# Self-pulsing threshold: the fast-cavity assumption

In a silicon photonic-crystal nanocavity on a membrane, free carriers and heat both shift the resonance, and the shifts change the stored light that causes them. If the light follows the resonance without delay, this double feedback has a two-line condition for the onset of self-pulsing. This page finds where "without delay" enters and derives the first correction for a finite photon lifetime.

## Model and conventions

The cavity has one mode with amplitude $a$, stored energy $U=|a|^2$ and energy decay rate $\kappa$, so the photon lifetime is $1/\kappa$. Fields vary as $e^{-i\omega t}$. The detuning $\delta$ is the laser frequency minus the resonance frequency, both angular, taken at the operating point with the steady shifts included. With a constant drive $s$,

$$\dot a=\left(i\delta-\tfrac{\kappa}{2}\right)a+s .$$

Carriers and heat shift the resonance frequency by $y_c$ and $y_t$:

$$t_c\,\dot y_c=-y_c+f_c(U),\qquad t_t\,\dot y_t=-y_t+f_t(U).$$

The premises are that $\kappa$ is constant, that each source depends on $U$ alone, and that carriers and heat act on the light through the detuning alone. The model also takes $f_c'>0$ (carriers raise the resonance frequency) and $f_t'<0$ (heat lowers it).

Let $\eta_c,\eta_t$ be small deviations of the shifts from their steady values, and $\eta=\eta_c+\eta_t$. For a static $\eta$, the steady energy changes by $2\delta U_0\,\eta/(\kappa^2/4+\delta^2)$, where $U_0$ is the steady energy. The steady loop gains are therefore

$$G_j=f_j'(U_0)\,\frac{2\delta U_0}{\kappa^2/4+\delta^2},\qquad j=c,t .$$

A positive gain reinforces a deviation. For $\delta>0$ the carrier gain is positive and the thermal gain negative.

## Where the assumption enters

The fast-cavity assumption uses the static response of $U$ even while $\eta$ varies in time. The light then drops out as a dynamical variable:

$$t_c\dot\eta_c=-\eta_c+G_c(\eta_c+\eta_t),\qquad t_t\dot\eta_t=-\eta_t+G_t(\eta_c+\eta_t).$$

The matrix of this system has trace $(G_c-1)/t_c+(G_t-1)/t_t$ and determinant $(1-G_c-G_t)/(t_ct_t)$. A pair of eigenvalues crosses the imaginary axis away from zero when the trace vanishes and the determinant is positive:

$$\frac{G_c-1}{t_c}+\frac{G_t-1}{t_t}=0,\qquad S\equiv 1-G_c-G_t>0,\qquad \Omega_0=\sqrt{\frac{S}{t_ct_t}} .$$

At fixed $G_t$ the threshold gain and the corresponding $S$ are

$$G_{c0}=1+\frac{t_c}{t_t}(1-G_t),\qquad S_0=1-G_{c0}-G_t .$$

Onset here means loss of linear stability, and $\Omega_0$ is the angular frequency at that point.

## Putting the photon lifetime back

Let $\eta$ vary as $e^{pt}$. Linearising the amplitude equation gives

$$a_1=\frac{-i\,\eta\,a_0}{p+\kappa/2-i\delta}.$$

The energy change $a_0^*a_1$ plus its conjugate term, formed with $p$ and $\eta$ treated as real and then continued to complex $p$, is

$$U_1=\frac{2\delta U_0\,\eta}{(p+\kappa/2)^2+\delta^2}.$$

Division by the static response leaves the factor

$$H(p)=\frac{1}{1+\tau p+\sigma p^2},\qquad \tau=\frac{\kappa}{\kappa^2/4+\delta^2},\qquad \sigma=\frac{\tau}{\kappa}.$$

To first order $H=1-\tau p$, so $\tau$ is the delay of the stored energy behind the resonance. With $z=2\delta/\kappa$ it reads $\tau=4/[\kappa(1+z^2)]$. The fast-cavity result is the case $H=1$.

A deviation that reproduces itself around the loop satisfies

$$1=H(p)\left[\frac{G_c}{1+pt_c}+\frac{G_t}{1+pt_t}\right].$$

Clearing denominators gives $a_4p^4+a_3p^3+a_2p^2+a_1p+a_0=0$, where the $a_n$ now denote coefficients:

- $a_4=\sigma t_ct_t$
- $a_3=\tau t_ct_t+\sigma(t_c+t_t)$
- $a_2=t_ct_t+\tau(t_c+t_t)+\sigma$
- $a_1=t_c+t_t+\tau-G_ct_t-G_tt_c$
- $a_0=1-G_c-G_t$

At onset $p=i\Omega$. The imaginary and real parts give

$$a_1=a_3\Omega^2,\qquad a_4\Omega^4-a_2\Omega^2+a_0=0 .$$

The quartic then factors into $(p^2+\Omega^2)(a_4p^2+a_3p+a_0/\Omega^2)$. For $S>0$ all coefficients of the second factor are positive, so the other two roots are damped.

## First correction

Hold $t_c$, $t_t$, $G_t$ and $z$ fixed and expand in the photon lifetime. Then $\tau$ is of first order and $\sigma$ of second order.

**Threshold.** In $a_1=a_3\Omega^2$, the right side is $\tau t_ct_t\Omega_0^2=\tau S$ to first order. Moving the $\tau$ in $a_1$ across and dividing by $-t_ct_t$ gives

$$\frac{G_c-1}{t_c}+\frac{G_t-1}{t_t}=\frac{\tau\,(G_c+G_t)}{t_ct_t}.$$

At fixed $G_t$ the threshold gain shifts by

$$\Delta G_c=\frac{\tau}{t_t}\,(G_{c0}+G_t).$$

The sign follows the total gain. The delay lowers the threshold when $G_{c0}+G_t<0$ and raises it when $0<G_{c0}+G_t<1$.

**Frequency.** To first order the real part gives $\Omega^2=S/[t_ct_t+\tau(t_c+t_t)]$, with $S=S_0-\Delta G_c$ at the shifted threshold. Since $G_{c0}+G_t=1-S_0$, expansion yields

$$\Omega=\Omega_0\left[1-\frac{\tau}{2}\left(\frac{1}{t_c}+\frac{1}{S_0t_t}\right)\right].$$

The delay slows the oscillation for every $S_0>0$.

## Size in a model nanocavity

Take a resonance at a vacuum wavelength of 1550 nm. The model parameters are all assumed: quality factor $Q=\omega/\kappa$ of 30000, with $\omega$ the angular resonance frequency; $z=$ 1; carrier lifetime 0.5 ns; thermal lifetime 100 ns; and thermal gain $G_t=$ −3. The results belong to this model, not to a measured device.

The photon lifetime is 24.7 ps and the delay $\tau$ is 49.4 ps. The last row of the table solves both onset equations with all powers of $\tau$ and $\sigma$ kept.

| Treatment | Threshold $G_c$ | Period $2\pi/\Omega$ (ns) |
|---|---:|---:|
| Fast cavity | 1.02000 | 25.74 |
| First correction | 1.01902 | 27.08 |
| Full quartic | 1.01909 | 26.98 |

Here $G_{c0}+G_t$ is negative, so the threshold falls. The first correction lowers $G_c$ by 0.096 %, but it lowers the excess $G_c-1$ by 4.9 %. The excess is the more sensitive measure because $G_{c0}-1$ is itself proportional to $t_c/t_t$:

$$\frac{\Delta G_c}{G_{c0}-1}=\frac{\tau}{t_c}\,\frac{G_{c0}+G_t}{1-G_t}.$$

The thermal lifetime in $\Delta G_c$ has cancelled from the prefactor, leaving the ratio of optical delay to carrier lifetime.

The angular frequency falls by 4.9 % in first order and by 4.6 % in the full quartic. For the threshold shift, the first-order magnitude exceeds the full one by 7.2 %.

The frequency formula also turns into a design check. With the other parameters unchanged, the first-order frequency shift reaches 1 % at $Q=$ 6100. The model cavity lies above that value, so a frequency calculation to this tolerance must keep the photon lifetime.

The first-order reduction of the angular frequency rises in proportion to $Q$, while the full quartic bends below it and the gap widens towards high $Q$. Both reductions are plotted relative to $\Omega_0$, with the wavelength at 1550 nm, $z=$ 1, $t_c=$ 0.5 ns, $t_t=$ 100 ns and $G_t=$ −3 held fixed. The horizontal line marks the 1 % tolerance and the vertical line the model cavity.

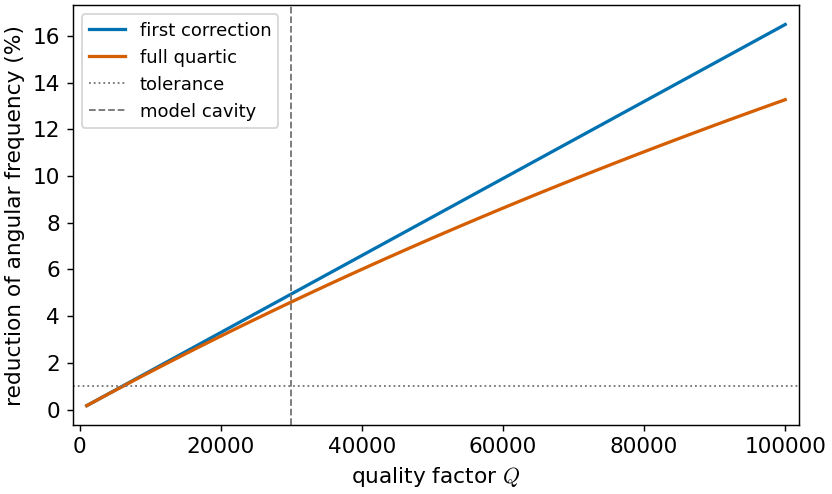

